## Roughness-limited relaxation rate for a Gaussian spectrum

An electron in an inversion layer is held against the semiconductor–insulator interface by a normal electric field. Where the interface is displaced, the electron's energy changes, and the resulting in-plane potential scatters it. The relaxation rate is derived below for a Gaussian roughness correlation, together with its limits for short and long correlation length.

### Premises and conventions

1. The mean interface is the plane $z=0$, with the semiconductor at $z>0$ and $\mathbf r=(x,y)$ in the plane. The actual interface is $z=\zeta(\mathbf r)$, and the wave function vanishes there.
2. The electron has charge $-e$, with $e>0$, isotropic in-plane mass $m$ and normal mass $m_z$. One valley and one subband are occupied, with spin degeneracy 2.
3. The confining potential energy $U(z)$ stays fixed when the interface is displaced. The scattering is therefore unscreened.
4. The roughness has zero mean and the correlation function
$$\langle \zeta(\mathbf r)\zeta(\mathbf r')\rangle=\Delta^2 e^{-|\mathbf r-\mathbf r'|^2/\Lambda^2},$$
where $\Delta$ is the rms height and $\Lambda$ the correlation length.
5. The scattering potential is taken to first order in $\zeta$ and the transition rate to second order (Fermi's golden rule). Roughness is the sole scattering mechanism.
6. The mobility is evaluated at zero temperature and to first order in the driving field.

### The scattering potential

The Hamiltonian is
$$H=-\frac{\hbar^2}{2m}\nabla^2-\frac{\hbar^2}{2m_z}\partial_z^2+U(z),$$
where $\nabla$ acts in the plane. The coordinate $z'=z-\zeta(\mathbf r)$ moves the boundary condition to the flat plane $z'=0$. The volume element is unchanged, and the in-plane gradient becomes $\nabla-(\nabla\zeta)\partial_{z'}$. To first order in $\zeta$ the perturbation is
$$H_1=\zeta\,U'(z')+\frac{\hbar^2}{2m}\left[2\nabla\zeta\cdot\nabla+(\nabla^2\zeta)\right]\partial_{z'} .$$

Let $\chi(z')$ be the real, normalised subband function of the flat interface. It vanishes at $z'=0$ and at infinity, so
$$\int_0^\infty \chi\chi'\,dz'=\tfrac12\left[\chi^2\right]_0^\infty=0 .$$
The bracketed terms of $H_1$ therefore have no matrix element within the subband. Define the effective field as the average of the normal field over the electron density,
$$eE_{\rm eff}=\int_0^\infty \chi^2\,U'(z')\,dz' .$$
The in-plane scattering potential is then
$$V(\mathbf r)=eE_{\rm eff}\,\zeta(\mathbf r).$$

### Power spectrum and matrix element

The power spectrum is the Fourier transform of the correlation function. It factorises into two Gaussian integrals:
$$S(q)=\Delta^2\prod_{i=x,y}\int_{-\infty}^{\infty}e^{-s^2/\Lambda^2-iq_is}\,ds
=\Delta^2\prod_{i=x,y}\sqrt\pi\,\Lambda e^{-q_i^2\Lambda^2/4}
=\pi\Delta^2\Lambda^2e^{-q^2\Lambda^2/4}.$$

For plane waves normalised in an area $A$, and with $\mathbf q=\mathbf k'-\mathbf k$,
$$M_{\mathbf k'\mathbf k}=\frac{eE_{\rm eff}}{A}\int \zeta(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}\,d^2r .$$
The average of $|M|^2$ contains a double integral over $\mathbf r$ and $\mathbf r'$. The correlation depends on $\mathbf r-\mathbf r'$ alone, so for $A\gg\Lambda^2$ one integration gives $A$ and the other gives $S(q)$:
$$\langle|M_{\mathbf k'\mathbf k}|^2\rangle=\frac{e^2E_{\rm eff}^2}{A}\,S(q).$$

### Why the weight is $1-\cos\theta$

The golden rule gives the transition rate
$$W_{\mathbf k'\mathbf k}=\frac{2\pi}{\hbar}\langle|M_{\mathbf k'\mathbf k}|^2\rangle\,\delta(\varepsilon_{k'}-\varepsilon_k),\qquad \varepsilon_k=\frac{\hbar^2k^2}{2m}.$$
It is symmetric in $\mathbf k$ and $\mathbf k'$, so the exclusion factors cancel from the net rate $W[f'(1-f)-f(1-f')]=W(f'-f)$.

Let a driving field $\mathcal F$ point along $x$, and write $f=f_0+g$. The linearised steady-state Boltzmann equation is
$$-e\mathcal F\,v_x\frac{\partial f_0}{\partial\varepsilon}=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}\,[g(\mathbf k')-g(\mathbf k)],\qquad v_x=\frac{\hbar k\cos\varphi}{m}.$$
Try $g=c(k)\cos\varphi$. With $\theta$ the angle from $\mathbf k$ to $\mathbf k'$,
$$\cos(\varphi+\theta)-\cos\varphi=-\cos\varphi\,(1-\cos\theta)-\sin\varphi\sin\theta .$$
The rate is even in $\theta$, so the last term sums to zero. The right-hand side becomes $-g/\tau$, with
$$\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k'\mathbf k}(1-\cos\theta).$$
The trial form thus solves the equation, and $g=e\mathcal F\tau v_x\,\partial f_0/\partial\varepsilon$.

### Evaluation of the rate

Scattering conserves spin, so the sum over final states becomes $A\int d^2k'/(2\pi)^2$. The radial integral is
$$\int_0^\infty k'\,\delta(\varepsilon_{k'}-\varepsilon_k)\,dk'=\frac{m}{\hbar^2},$$
because $d\varepsilon_{k'}=(\hbar^2/m)k'\,dk'$. Hence
$$\frac1\tau=\frac{m e^2E_{\rm eff}^2}{2\pi\hbar^3}\int_0^{2\pi}S(q)(1-\cos\theta)\,d\theta .$$

Energy conservation sets $k'=k$, so $q^2=2k^2(1-\cos\theta)$. Define
$$a=\frac{k^2\Lambda^2}{2},\qquad\text{so that}\qquad \frac{q^2\Lambda^2}{4}=a(1-\cos\theta).$$
The modified Bessel functions have the integral representation
$$I_n(a)=\frac1{2\pi}\int_0^{2\pi}e^{a\cos\theta}\cos n\theta\,d\theta .$$
The terms $n=0$ and $n=1$ give
$$\int_0^{2\pi}e^{-a(1-\cos\theta)}(1-\cos\theta)\,d\theta=2\pi e^{-a}[I_0(a)-I_1(a)].$$
Multiplication by the factor $\pi\Delta^2\Lambda^2$ of the spectrum and by the prefactor yields

$$\boxed{\frac1{\tau(k)}=\frac{\pi m\,\Delta^2\Lambda^2e^2E_{\rm eff}^2}{\hbar^3}\,G(a),\qquad G(a)=e^{-a}[I_0(a)-I_1(a)],\qquad a=\frac{k^2\Lambda^2}{2}}$$

### Short and long correlation length

**Short correlation length, $k\Lambda\ll1$.** Expanding the exponential in the angular integral gives
$$G(a)=\frac1{2\pi}\int_0^{2\pi}\left[(1-\cos\theta)-a(1-\cos\theta)^2+\dots\right]d\theta=1-\tfrac32a+O(a^2).$$
Thus $G\to1$, and the rate is proportional to $(\Delta\Lambda E_{\rm eff})^2$ and independent of $k$.

**Long correlation length, $k\Lambda\gg1$.** Substitute $u=1-\cos\theta$ on $0\le\theta\le\pi$, where $d\theta=du/\sqrt{u(2-u)}$:
$$G(a)=\frac1\pi\int_0^2\sqrt{\frac{u}{2-u}}\;e^{-au}\,du .$$
For large $a$ the exponential confines the integral to small $u$. There
$$\frac1{\sqrt{2-u}}=\frac1{\sqrt2}\left(1+\frac u4+\dots\right).$$
Watson's lemma applies, since the factor multiplying $e^{-au}$ is integrable and is $\sqrt u$ times a power series near $u=0$. Integrating term by term with $\Gamma(3/2)=\sqrt\pi/2$ and $\Gamma(5/2)=3\sqrt\pi/4$ gives
$$G(a)=\frac{1}{2\sqrt{2\pi}\,a^{3/2}}\left[1+\frac{3}{8a}+O(a^{-2})\right].$$
Since $a^{3/2}=k^3\Lambda^3/(2\sqrt2)$, the leading term is $G\to1/(\sqrt\pi\,k^3\Lambda^3)$, and
$$\frac1\tau\to\frac{\sqrt\pi\,m\,\Delta^2e^2E_{\rm eff}^2}{\hbar^3k^3\Lambda}.$$
The confinement to $u\lesssim1/a$ means that scattering angles are of order $1/(k\Lambda)$. Each such event removes little forward momentum, so at fixed $\Delta$ a longer correlation length lowers the relaxation rate in this limit.

### Mobility

The current density along $x$ is
$$j=-\frac{2e}{A}\sum_{\mathbf k}v_xg=e^2\mathcal F\,\frac2A\sum_{\mathbf k}v_x^2\,\tau\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$
At zero temperature $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$. The density of states including spin is $m/(\pi\hbar^2)$, and the angular average of $v_x^2$ is $\hbar^2k_F^2/(2m^2)$. Therefore
$$j=\frac{e^2k_F^2\,\tau(k_F)}{2\pi m}\mathcal F=\frac{n_se^2\tau(k_F)}{m}\mathcal F,\qquad n_s=\frac{k_F^2}{2\pi}.$$
Comparison with $j=n_se\mu\mathcal F$ gives $\mu=e\tau(k_F)/m$, or
$$\mu=\frac{\hbar^3}{\pi e m^2(\Delta\Lambda E_{\rm eff})^2\,G(k_F^2\Lambda^2/2)} .$$
Its two limits are
$$\mu\to\frac{\hbar^3}{\pi e m^2(\Delta\Lambda E_{\rm eff})^2}\quad(k_F\Lambda\ll1),\qquad
\mu\to\frac{\hbar^3\,\Lambda k_F^3}{\sqrt\pi\,e m^2(\Delta E_{\rm eff})^2}\quad(k_F\Lambda\gg1).$$
At fixed $E_{\rm eff}$ the second limit grows as $n_s^{3/2}$, because $k_F=\sqrt{2\pi n_s}$.

### Illustration: an etched FinFET sidewall

Consider a model n-channel fin whose inversion layer lies against one etched sidewall. The coordinates $x$ and $y$ run along the fin and up its height. The sheet density on this sidewall is $n_s=$ 5 × 10¹² cm$^{-2}$. The assumed model parameters are:

| Parameter | Assumed value |
|---|---|
| In-plane mass $m/m_e$ | 0.2 |
| Effective field $E_{\rm eff}$ | 0.04 V/nm |
| Rms roughness $\Delta$ | 0.2 nm |
| Correlation length $\Lambda$ | 10 nm |

The Fermi wave number is $k_F=$ 0.560 nm$^{-1}$. This gives $k_F\Lambda=$ 5.60 and $a=$ 15.7, on the long-correlation side.

The golden rule treats collisions as separate events. Omitting the weight $1-\cos\theta$ replaces $G$ by $e^{-a}I_0(a)$ and gives the total collision rate. Multiplied by the crossing time $m\Lambda/(\hbar k_F)$, it yields 0.25 expected collisions per correlation length, which is less than one.

The full formula gives

- a relaxation time $\tau=$ 3.80 ps;
- a roughness-limited mobility $\mu=$ 3.34 × 10⁴ cm$^2$/(V s).

The long-correlation limit gives 3.42 × 10⁴ cm$^2$/(V s), which exceeds the full result by 2.5 percent. The correction term $3/(8a)$ accounts for 2.4 percent.

Halving the correlation length to 5.0 nm at unchanged $\Delta$, $E_{\rm eff}$ and $n_s$ lowers the mobility to 1.51 × 10⁴ cm$^2$/(V s), a reduction by a factor of 2.22. The leading law $\mu\propto\Lambda$ gives a factor of 2; the excess comes from the corrections to that law, which are larger at the smaller $a$. 

The dependence of the mobility on correlation length is plotted with its two limits, at fixed $n_s=$ 5 × 10¹² cm$^{-2}$, $m/m_e=$ 0.2, $E_{\rm eff}=$ 0.04 V/nm and $\Delta=$ 0.2 nm. With increasing $\Lambda$ the full result first follows the falling limit for $k_F\Lambda\ll1$, then passes through a minimum at $k_F\Lambda$ somewhat above 1. Beyond the minimum it rises and approaches the limit for $k_F\Lambda\gg1$ from below.

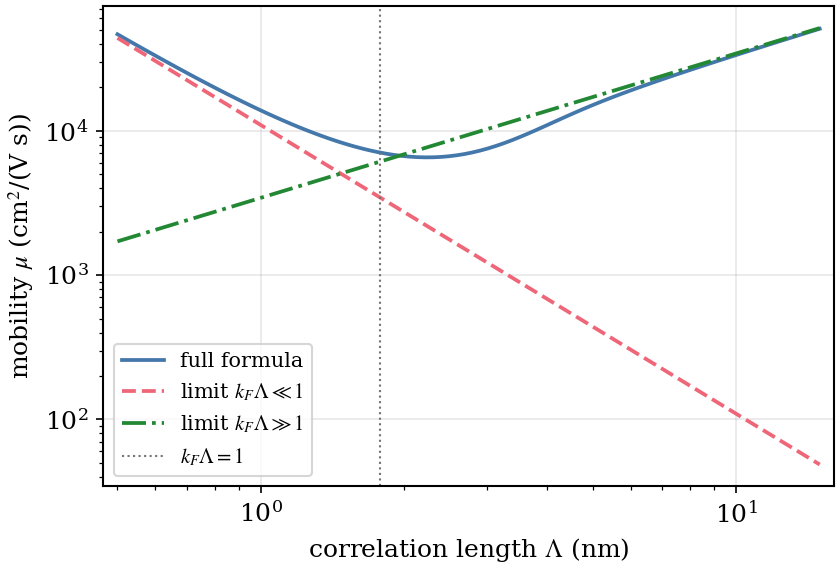

